INTERFERENCE CEILING ON THE NUMBER OF LEVELS
Two-cell model of an air-gap array

1. Model

Two cells, A and B. A is programmed first, B later and in one pass.

- Levels: M ≥ 2 per cell, numbered 0 to M−1, equally spaced by Δ.
- Window: W = (M−1)Δ, from the lower edge of the lowest level to the lower edge of the highest.
- Placement of A at level i: threshold iΔ + a, with a anywhere in the closed interval from 0 to w. The intrinsic width w > 0 is the same for every level.
- Programming of B: B starts at level 0 and is raised by the swing jΔ, with j = 0, …, M−1.
- Coupling: a swing S of B raises the threshold of A by gS, with g > 0. A is not reprogrammed afterwards.
- Data: every pair (i, j) occurs.
- Reading: A is read against fixed reference voltages, without knowledge of j.

Final threshold of A:

T(i, j, a) = iΔ + a + g jΔ

Convention: levels i and i+1 are non-overlapping if one reference voltage lies strictly between all thresholds of level i and all thresholds of level i+1.

2. Closed solution

Extremes of level i over j and a:

lowest: iΔ (j = 0, a = 0)
highest: iΔ + w + g(M−1)Δ (j = M−1, a = w)

Gap between the top of level i and the bottom of level i+1:

G = Δ − w − g(M−1)Δ

i has dropped out, so all adjacent pairs have the same gap. Non-overlap means G > 0.

Insert Δ = W/(M−1):

G = W [1/(M−1) − g] − w

Three cases follow.

(a) (M−1)g < 1. The bracket is positive. G > 0 is reached once
W > W_min = (M−1)w / [1 − (M−1)g].

(b) (M−1)g = 1. The bracket is zero. G = −w for every W.

(c) (M−1)g > 1. The bracket is negative. G falls further as W grows.

Hence a window with non-overlapping levels exists if and only if

M < 1 + 1/g

Why a larger window does not lift the ceiling: Δ and the interference spread gW both scale with W. Their ratio, gW/Δ = (M−1)g, does not contain W. The window helps against w alone.

For a given window, G > 0 rearranges to

M < 1 + W/(w + gW)

The right side has the derivative w/(w + gW)² > 0 with respect to W. It rises with W and tends to 1 + 1/g.

3. The ceiling as a collision

Total coupling of the array: g = 0.10. All of it is assigned to B.

1 + 1/g = 11

The inequality is strict, so M = 10 is the largest permitted integer. For whole bits per cell, M is a power of two: M = 8 passes, M = 16 does not.

Take sharp placement, a = 0, to see what happens at M = 11:

T(0, 10) = 10gΔ = Δ
T(1, 0) = Δ

Two different data values of A give the same threshold, whatever Δ is. No reference voltage can tell them apart.

At M = 10 the corresponding pair is

T(0, 9) = 0.90 Δ
T(1, 0) = Δ

A gap of 0.10 Δ remains to hold the intrinsic width.

4. Numbers with finite width

Assumed model parameters: w = 0.1 V; two windows, W = 6 V and W = 12 V.

Gap G in volts:

M | W = 6 V | W = 12 V
8 | 0.157 | 0.414
9 | 0.050 | 0.200
10 | -0.033 | 0.033
11 | -0.100 | -0.100
12 | -0.155 | -0.209

Reading the rows:

- M = 10: negative in the smaller window, positive in the larger. The change of sign lies at W_min = 9.0 V.
- M = 11: the gap is −w in both windows. This is case (b).
- M = 12: the larger window gives the more negative gap. This is case (c).

The finite-window bound 1 + W/(w + gW) is 9.57 for the smaller window and 10.2 for the larger. The largest permitted integers are 9 and 10, in agreement with the signs in the table.

The lines for M = 9 and M = 10 rise through zero as the window grows, the line for M = 11 stays level at −w, and the line for M = 12 falls. Plotted is the gap G against the window W, with g = 0.10 and w = 0.1 V held fixed.

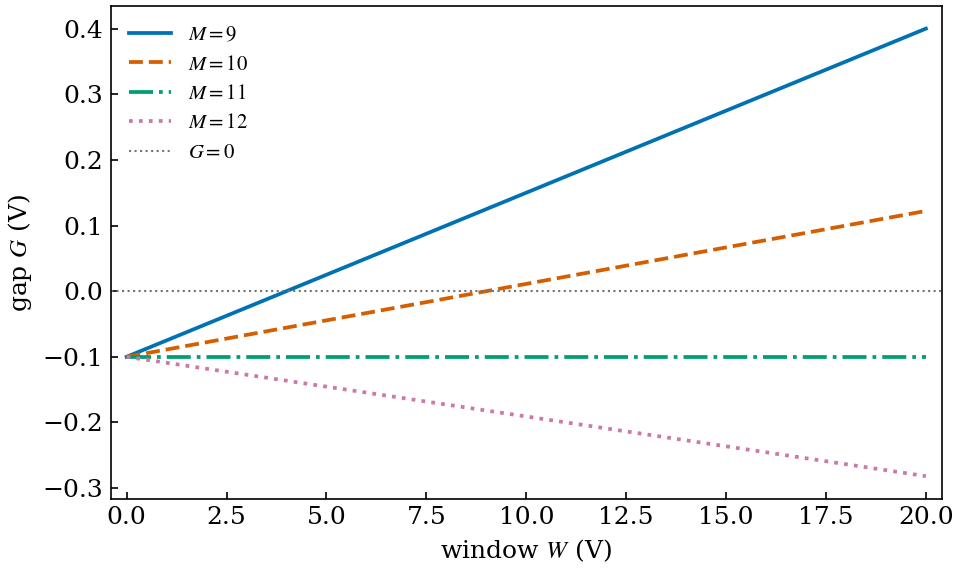

5. Comparison with the general statement

Several later neighbours. Let neighbour k have coupling g_k ≥ 0 and swing j_k Δ, with all data combinations present. Then

T = iΔ + a + Δ Σ g_k j_k

The sum is smallest, 0, when all j_k = 0. It is largest, (M−1) Σ g_k, when all j_k = M−1. With g = Σ g_k these are the extremes of the two-cell model. The gap G, the window W_min and the ceiling are therefore identical.

Example: three later neighbours with assumed couplings 0.06, 0.02 and 0.02. Their sum is again 0.10, so the ceiling is again 11.

What the two-cell model does change is how often the worst case occurs. For independent, equally likely levels, the highest shift has probability 1/M with one neighbour and 1/M³ with three neighbours of non-zero coupling. Non-overlap concerns the extremes, so this difference does not enter the ceiling.

Unequal spacing. Let the lower edges be L_0 < L_1 < … < L_(M−1), with W = L_(M−1) − L_0. The neighbours' swings now run from 0 to W. Each adjacent pair needs

L_(i+1) − L_i > w + gW

Add the M−1 inequalities. The left sides sum to W:

W > (M−1)(w + gW)

This is the finite-window bound of section 2. Moving the levels about inside the window does not raise the ceiling.

6. Problem

Which total coupling permits M = 16 levels, first for a free choice of window, then for W = 12 V and w = 0.1 V?

Solution. For a free window, (M−1)g < 1 gives

g < 1/15 = 0.0667

For the fixed window, G > 0 gives

g < 1/(M−1) − w/W = 0.0583

The given g = 0.10 exceeds both values, so 16 levels overlap in either case.